The flat line at 0.8 in (b) isn't the time average of the oscillating Dirac spin. "Mean spin" names a different operator, the Foldy–Wouthuysen one. For a free electron with momentum $p$ along $x$, its $z$ component is

$$\Sigma_{M,z}=\frac{mc^2}{E}\,\Sigma_z+\frac{cp}{E}\,i\beta\alpha_y ,$$

with weights 0.8 and 0.6 here.

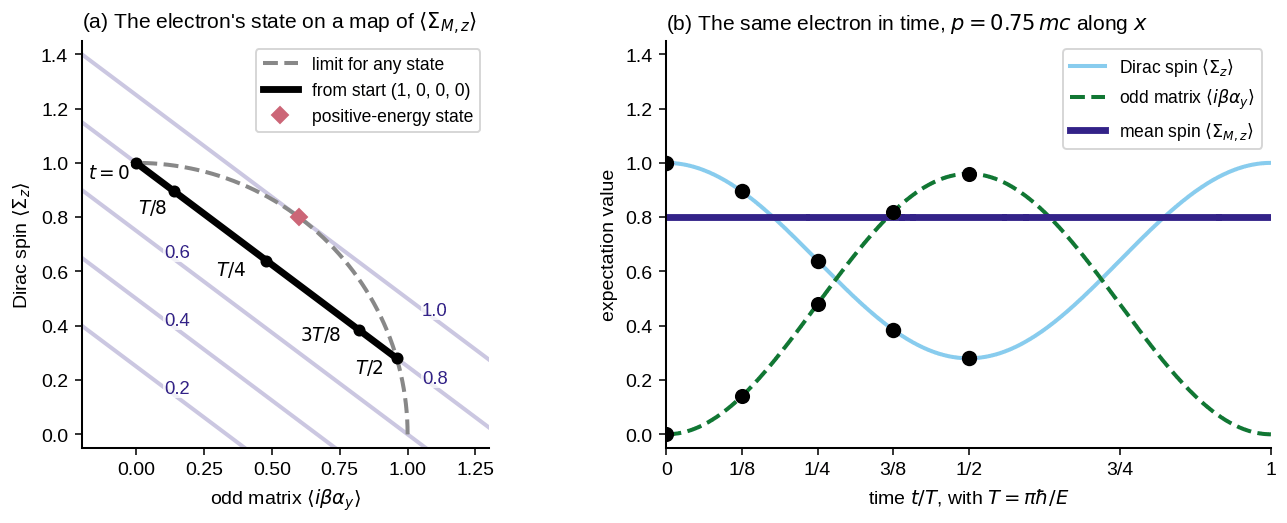

You can check the average by eye: the light blue curve is sinusoidal, so it averages to the midpoint between its top and its lowest point. That is about 0.64, the height of the $T/4$ dot.

Now follow the electron in (a). From $t=0$ to $T/2$ it slides down the black line, then climbs back along it. Read off how far it drops and how far it moves right: the ratio is 0.75, which is $p/mc$. At that slope, 0.8 times the loss in $\langle\Sigma_z\rangle$ equals 0.6 times the gain in $\langle i\beta\alpha_y\rangle$. The electron therefore never leaves its contour, and that is your flat line.

The sliding itself comes from the starting spinor $(1,0,0,0)$, which at this momentum carries 10% negative-energy weight. An electron built from positive energies alone doesn't slide: the one marked by the diamond stays there, on a different contour. Read its two spin values and you'll see that they differ even with nothing oscillating.